Student: If oxygen crosses a growing oxide both as molecules and as atoms, and the two rates follow different powers of the pressure, their sum is not a power law. How can such a sum have a pressure exponent?

Lecturer: It has a local exponent, the slope of rate against pressure on logarithmic axes. Let x be the oxide thickness, t the time, R = dx/dt the growth rate, T the absolute temperature and P the partial pressure of O₂ molecules in the gas. We define the apparent pressure exponent as

n = ∂ ln R/∂ ln P = (P/R) ∂R/∂P, at fixed x and T.   (1)

Each logarithm is taken of the quantity divided by a fixed reference value, which drops out of the derivative. For a pure power law, n is the power. For our sum, we shall find that n is fixed by the share of the rate that the atoms supply.

Student: If you start by saying that one rate goes as P and the other as √P, you have assumed most of the answer. What do those powers rest on?

Lecturer: On five premises.

Premise 1. The oxide is a planar film at uniform, constant temperature. It holds a fixed number N of oxygen atoms per unit volume, and each oxygen atom that reacts at the interface with the silicon goes into new oxide.

Premise 2. The gas at the outer surface is an ideal mixture of O₂, O and N₂ in which the reaction O₂ ⇌ 2 O is at equilibrium. The nitrogen is a diluent and takes part in no reaction.

Premise 3. Each oxidant dissolves in the outer surface of the film in equilibrium with the gas, according to Henry's law.

Premise 4. Each oxidant diffuses across the film by Fick's law, without being consumed or converted into the other on the way. The profiles are quasi-steady: at each instant they are the steady profiles for the current thickness.

Premise 5. At the interface each oxidant reacts irreversibly, at a rate proportional to its own concentration and independent of the other's.

The index i will be m for molecules and a for atoms. The Henry coefficients Hᵢ, diffusivities Dᵢ and interface rate constants kᵢ are positive and fixed by the temperature. They do not vary with pressure, depth, thickness or time.

Student: Every one of those transport and reaction laws is linear. Where does a square root come from?

Lecturer: From premise 2. Choose a reference pressure P°, write p = P/P°, and call the partial pressure of atoms Pₐ. In an ideal mixture the chemical potentials per particle are

μₘ = μₘ° + k_B T ln p,   μₐ = μₐ° + k_B T ln(Pₐ/P°),   (2)

where k_B is Boltzmann's constant and the standard values μₘ° and μₐ° are functions of T. Dissociating one molecule changes the Gibbs energy by 2μₐ − μₘ, and at equilibrium this change is zero. Inserting (2) and exponentiating gives (Pₐ/P°)² = Kp, with K = exp[−(2μₐ° − μₘ°)/(k_B T)]. Hence

Pₐ = P° √(Kp).   (3)

The power is one half because one molecule makes two atoms.

Student: But diluting a gas favours dissociation. Shouldn't the nitrogen appear in (3)?

Lecturer: That effect is already there. By (3) the ratio of atoms to molecules is Pₐ/P = √(K/p), which rises when dilution lowers P, even though Pₐ itself falls. The nitrogen pressure is absent from (2), so lowering P by adding nitrogen at fixed total pressure gives the same Pₐ as lowering it by pumping. This is why (1) is written with the partial pressure of O₂.

Student: That settles the gas. The oxidants still have to diffuse and then react, and two steps in series could change the powers.

Lecturer: Then we solve for both steps together. Let z be the depth, with z = 0 at the outer surface and z = x at the interface, and let Cᵢ(z) be the number of particles of species i per unit volume. Premise 3 gives Cₘ(0) = HₘP and Cₐ(0) = HₐPₐ. By premise 4 the inward flux Jᵢ = −Dᵢ dCᵢ/dz is the same at every depth, so the profile is a straight line. By premise 5 the same flux is consumed at the interface:

Jᵢ = Dᵢ[Cᵢ(0) − Cᵢ(x)]/x = kᵢCᵢ(x).   (4)

Solving the second equality for Cᵢ(x) and multiplying by kᵢ gives

Cᵢ(x) = Cᵢ(0)/(1 + kᵢx/Dᵢ),   Jᵢ = kᵢCᵢ(0)/(1 + kᵢx/Dᵢ).   (5)

A particle of species i delivers νᵢ oxygen atoms, with νₘ = 2 and νₐ = 1. By premise 1 this channel adds thickness at the rate Rᵢ = νᵢJᵢ/N. Multiplying numerator and denominator by 2Dᵢ/kᵢ puts the rate in the form

Rᵢ = Bᵢ/(Aᵢ + 2x),   Aᵢ = 2Dᵢ/kᵢ,   Bᵢ = 2νᵢDᵢCᵢ(0)/N.   (6)

A rate of the form B/(A + 2x), with A and B independent of x, is what we call a linear-parabolic law. The length Aᵢ sets the balance between diffusion and reaction, and it contains no pressure. The pressure enters through Cᵢ(0), so Henry's law and (3) give

Bₘ = bₘp,   bₘ = 4DₘHₘP°/N,
Bₐ = bₐ√p,   bₐ = 2DₐHₐP°√K/N.   (7)

Both channels feed the same film, so their rates add:

R = Rₘ + Rₐ = α(x)p + β(x)√p,   (8)

with α(x) = bₘ/(Aₘ + 2x) and β(x) = bₐ/(Aₐ + 2x). The two steps in series determine α and β and leave the powers unchanged.

Student: You demanded equilibrium between atoms and molecules, and then forbade them to convert into each other. Isn't that a contradiction?

Lecturer: The two statements concern different places. Premises 2 and 3 fix the concentrations at the outer surface, while premise 4 sets the conversion rate inside the film to zero. The ratio Cₐ²/Cₘ therefore need not keep its surface value. By (5), its value at the interface is the surface value times (1 + kₘx/Dₘ)/(1 + kₐx/Dₐ)². The absence of conversion is a premise in its own right, and we used it when we solved (4) separately for each species.

Student: Then differentiate (8). I would expect the average of the two powers, three quarters.

Lecturer: It is an average, but a weighted one. Define the atomic share of the rate at the given thickness and pressure:

f = Rₐ/R,   1 − f = Rₘ/R.   (9)

At fixed x and T the coefficients α and β are constants, and P ∂/∂P is the same operation as p ∂/∂p. Applied to p it returns p, and applied to √p it returns √p/2. Thus

P ∂R/∂P = αp + β√p/2 = Rₘ + Rₐ/2.   (10)

Dividing by R, as (1) requires, gives (1 − f) + f/2, that is,

n = 1 − f/2.   (11)

Neither rate is negative, so f lies between 0 and 1, and

1/2 ≤ n ≤ 1.   (12)

The upper end is reached when the atomic channel is switched off, and the lower end when the molecular channel is. With both active the inequalities are strict. Your three quarters is the case of equal shares.

Student: Suppose atoms are scarce in the gas. Doesn't that force f toward zero and n toward 1?

Lecturer: No, because f is a share of the growth rate. In terms of the fluxes it is Jₐ/(2Jₘ + Jₐ), where the 2 counts the atoms in a molecule. Let q = Rₐ/Rₘ, so that f = q/(1 + q). From (5),

q = (Pₐ/P) × [kₐHₐ/(2kₘHₘ)] × (1 + kₘx/Dₘ)/(1 + kₐx/Dₐ).   (13)

The composition of the gas supplies the first factor. The other two contain solubility, reactivity and diffusivity, and the premises put no upper limit on their product. A small Pₐ/P is therefore compatible with any f between 0 and 1.

Student: But q depends on pressure, and so does f. You seem to have treated f as a constant when you differentiated.

Lecturer: We differentiated R in (10) and inserted f afterwards, so no derivative of f was dropped. That derivative gives the change of n itself. From (8),

q = β/(α√p) = √(Pₑ/P),   Pₑ = P° [bₐ(Aₘ + 2x)/(bₘ(Aₐ + 2x))]²,

and therefore

f = 1/(1 + √(P/Pₑ)).   (14)

Here Pₑ is the pressure at which the shares are equal for that thickness. As P/Pₑ tends to zero, f tends to 1 and n to 1/2. As P/Pₑ grows without bound, f tends to 0 and n to 1.

To find how fast the change is, differentiate f = q/(1 + q). This gives df/d ln q = q/(1 + q)² = f(1 − f), so by (11) any change in q produces dn = −[f(1 − f)/2] d ln q. At fixed thickness ∂ ln q/∂ ln P = −1/2, and

∂n/∂ ln P = f(1 − f)/4 = 1/16 − (f − 1/2)²/4.   (15)

With both channels active this is positive, so ln R is a convex function of ln P. Its largest value is 1/16, at P = Pₑ. Over a factor of ten in pressure, n can therefore change by no more than (ln 10)/16 = 0.144.

Student: Why do you keep saying "at that thickness"? Both channels slow down as the film grows.

Lecturer: They slow down by different factors. The thickness enters q through (Aₘ + 2x)/(Aₐ + 2x). With Δ = Aₘ − Aₐ,

∂ ln q/∂x = 2/(Aₘ + 2x) − 2/(Aₐ + 2x) = −2Δ/[(Aₘ + 2x)(Aₐ + 2x)].

The same relation between dn and d ln q then gives, at fixed pressure,

∂n/∂x = f(1 − f)Δ/[(Aₘ + 2x)(Aₐ + 2x)].   (16)

If Aₐ is smaller than Aₘ, diffusion begins to limit the atoms at a smaller thickness than the molecules. The atomic share then falls as the film grows, and n rises. If Aₐ is the larger, n falls, and if the two lengths are equal, n is independent of thickness.

Student: So for positive Δ a thick enough film has n = 1.

Lecturer: That does not follow. As x grows without bound, both rates fall as 1/x and q tends to Bₐ/Bₘ. The exponent tends to 1 − Bₐ/[2(Bₘ + Bₐ)], which stays below 1 as long as the atomic channel is active.

Student: Each channel obeys a linear-parabolic law. Why can't I describe their sum by one such law, with effective constants?

Lecturer: For one such law, 1/R = (A + 2x)/B is a straight line in x, so let us compute 1/R. Put

S = Bₘ + Bₐ,   w = Bₘ(Aₐ + 2x) + Bₐ(Aₘ + 2x).

Adding the two fractions (6) gives 1/R = (Aₘ + 2x)(Aₐ + 2x)/w. The definition of w can be rearranged to Aₘ + 2x = (w + BₘΔ)/S and to Aₐ + 2x = (w − BₐΔ)/S. Multiplying these out,

1/R = [w + (Bₘ − Bₐ)Δ − BₘBₐΔ²/w]/S².   (17)

Since w is linear in x, with slope 2S, the first two terms form a straight line and the third does not. With both channels active, the third term vanishes if and only if Δ = 0. By (16), the condition that makes n depend on thickness is thus the condition that makes the growth depart from a linear-parabolic law.

Equation (17) also gives the time needed to grow from an initial thickness x₀ at constant pressure. Integrate dt = dx/R with dx = dw/(2S), and write w₀ for the value of w at x₀:

t = [(w² − w₀²)/2 + (Bₘ − Bₐ)Δ(w − w₀) − BₘBₐΔ² ln(w/w₀)]/(2S³).   (18)

Student: Two runs at different pressures give me a chord, and your n is a tangent. What does the chord tell me?

Lecturer: Let the rates at one and the same thickness be R₁ at P₁ and R₂ at P₂, with r = P₂/P₁ greater than 1. Integrating (1) over ln P gives the slope of the chord as

n₁₂ = ln(R₂/R₁)/ln r = (1/ln r) ∫ n d ln P,   (19)

with the integral taken from P₁ to P₂. The chord slope is the mean of n over that interval, so it obeys the bounds (12). Because n rises with pressure, it lies between n(P₁) and n(P₂).

You can also recover the tangent from the two runs. On going from P₁ to P₂, the molecular rate is multiplied by r and the atomic rate by √r. If f₁ is the share at P₁, then R₂/R₁ = (1 − f₁)r + f₁√r, and solving for f₁ gives

f₁ = (r − R₂/R₁)/(r − √r).   (20)

Equation (11) then gives n at P₁, whatever the size of the pressure step.

Student: Then if I find an exponent between 1/2 and 1, have I shown that there are two channels?

Lecturer: No, the converse is false. A rate proportional to P^(3/4) has n = 3/4, inside the bounds, but its exponent does not change with pressure, whereas (11) and (15) require ∂n/∂ ln P = 1/16 when n = 3/4. A stronger consequence of the model follows on dividing (8) by √p:

R/√p = α√p + β.

At fixed thickness, R/√p is a straight line in √p, with slope and intercept that are not negative. Two pressures determine that line, and a third tests it.

Student: I would rather give every wafer the same time at temperature and compare the final rates. Why should that be a different exponent?

Lecturer: Because the film at the higher pressure is then thicker, and a thicker film grows more slowly. Take the same x₀ for all runs. The growth time is t = ∫ dx′/R(x′, P), with x′ running from x₀ to x. Differentiate with respect to ln P while holding t fixed. The upper limit moves, and by (1) the integrand changes at the rate −n/R, so

0 = (1/R)(∂x/∂ ln P)ₜ − ∫ (n/R) dx′.

The subscript t marks fixed time. Since dx′/R = dt′,

(∂x/∂ ln P)ₜ = R ∫ n dt′,   (21)

where the integral follows the run from 0 to t, and the R in front is the final rate. Call your exponent nₜ = (∂ ln R/∂ ln P)ₜ. The chain rule adds to n the term (1/R)(∂R/∂x)(∂x/∂ ln P)ₜ, and with (21),

nₜ = n + (∂R/∂x) ∫ n dt′.   (22)

From (6), the derivative at fixed pressure is

∂R/∂x = −2[Rₘ/(Aₘ + 2x) + Rₐ/(Aₐ + 2x)].   (23)

It is negative and the integral is positive, so nₜ is smaller than n for every t > 0.

Student: Smaller, perhaps, but surely still not below 1/2, since neither channel has a lower power than that.

Lecturer: Take the atomic channel alone, with x₀ = 0. Integrating (6) gives Aₐx + x² = Bₐt, so (Aₐ + 2x)² = Aₐ² + 4Bₐt and R = Bₐ/√(Aₐ² + 4Bₐt). Since Bₐ is proportional to √P, logarithmic differentiation at fixed t gives

nₜ = 1/2 − Bₐt/(Aₐ² + 4Bₐt).

This is below 1/2 for every t > 0 and tends to 1/4 at long times, while n stays equal to 1/2 throughout. The bounds (12) belong to the exponent at fixed thickness.

Student: Then state what each result needs.

Lecturer: Equations (11) and (12) need the form (8), with coefficients α and β that are independent of pressure, not negative and not both zero, and they need the derivative to be taken at fixed thickness and temperature. Premises 1 to 5 are sufficient for that form. The particular dependence of α and β on thickness was not used in (10), so (11) holds for any such pair of functions. The expression for Pₑ and equations (16) to (18) and (23) use the particular functions that come from (6).

Student: Show me the sizes in one case, including the difference between my exponent and yours.

Lecturer: Take rapid thermal oxidation at 1050 °C in O₂–N₂ mixtures at a total pressure of 1 atm. Choose P° = 1 atm, so that p is the O₂ partial pressure in atmospheres. For a model oxide on silicon at this temperature we assume

bₘ = 5 nm²/s,   Aₘ = 100 nm,
bₐ = 0.5 nm²/s,   Aₐ = 5 nm.

The temperature enters through these four assumed values, and the results are those of the model.

Start at P = 0.2 atm and x = 5 nm. Equation (7) gives Bₘ = 1 nm²/s and Bₐ = 0.224 nm²/s. By (6),

Rₘ = 0.00909 nm/s,   Rₐ = 0.0149 nm/s,   R = 0.0240 nm/s.

The atomic share is f = 0.621, and (11) gives n = 0.689. Equations (14) and (11) extend this to other thicknesses and mixtures:

At x = 2 nm, where Pₑ = 1.34 atm:
   P = 0.05 atm:   f = 0.838,   n = 0.581
   P = 0.2 atm:   f = 0.721,   n = 0.640
   P = 0.8 atm:   f = 0.564,   n = 0.718

At x = 5 nm, where Pₑ = 0.538 atm:
   P = 0.05 atm:   f = 0.766,   n = 0.617
   P = 0.2 atm:   f = 0.621,   n = 0.689
   P = 0.8 atm:   f = 0.451,   n = 0.775

At x = 20 nm, where Pₑ = 0.0968 atm:
   P = 0.05 atm:   f = 0.582,   n = 0.709
   P = 0.2 atm:   f = 0.410,   n = 0.795
   P = 0.8 atm:   f = 0.258,   n = 0.871

The exponent rises with pressure, as (15) requires, and with thickness, as (16) requires for positive Δ. For the thinnest film Pₑ exceeds the total pressure, so at that thickness the atoms supply more than half the growth in every mixture.

How far does n move from the atomic limit as the mixture becomes richer in oxygen? The plot shows n from (11) and (14) against P for x = 2, 5 and 20 nm, with the temperature and the four assumed constants held fixed. All three curves rise from near 1/2, and the two thicker films cross the equal-share value 3/4 at Pₑ = 0.538 atm and 0.0968 atm respectively, while the thinnest stays below it up to the total pressure of 1 atm.

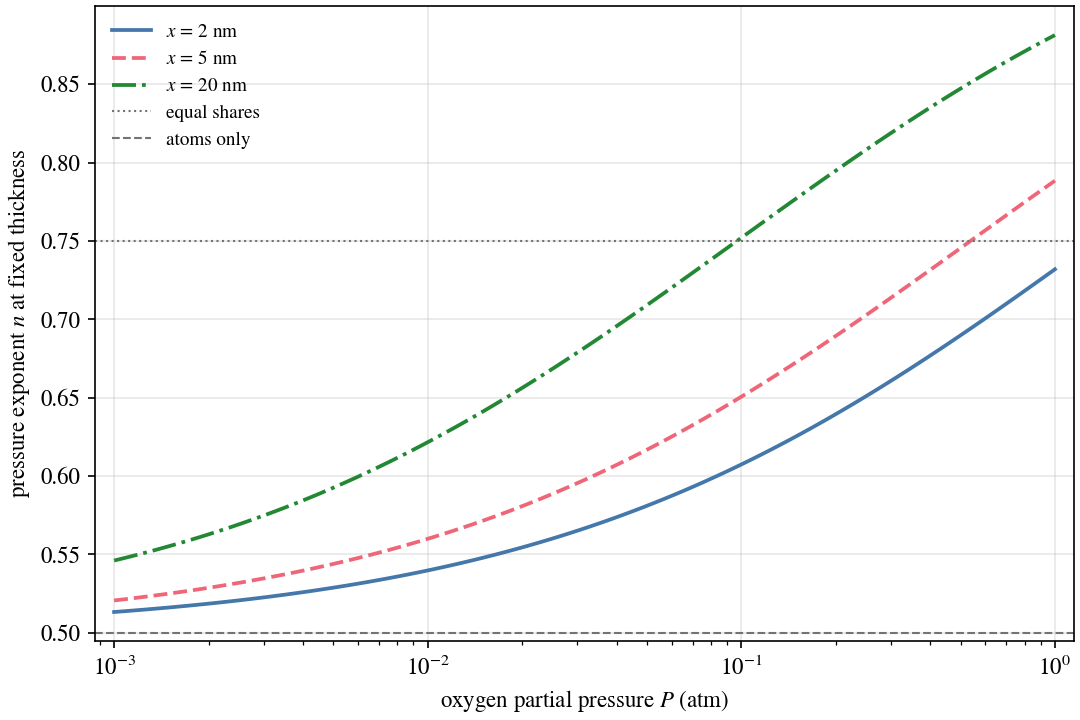

Student: And if I compare two runs at the middle thickness?

Lecturer: Between P₁ = 0.2 atm and P₂ = 0.8 atm, r = 4 and the rate rises by the factor R₂/R₁ = 2.758. The chord slope (19) is 0.732, between the local values 0.689 and 0.775. Equation (20) returns f₁ = 0.621, the share we found directly.

Student: And at equal times?

Lecturer: Assume x₀ = 0 at the moment the constant temperature is established. At P = 0.2 atm, equation (18) gives t = 155 s to reach 5 nm. Numerical integration of n/R over thickness gives ∫ n dt′ = 101 s, and (23) gives ∂R/∂x = −0.00215 s⁻¹. Then (22) gives nₜ = 0.472, which is below 1/2. Putting that value into (11) in place of n would give an atomic share of 1.06, which is impossible because it exceeds 1. For the same film at the same moment, the exponent at fixed thickness is n = 0.689, and 2(1 − n) = 0.621 is the share of the growth rate carried by the atoms.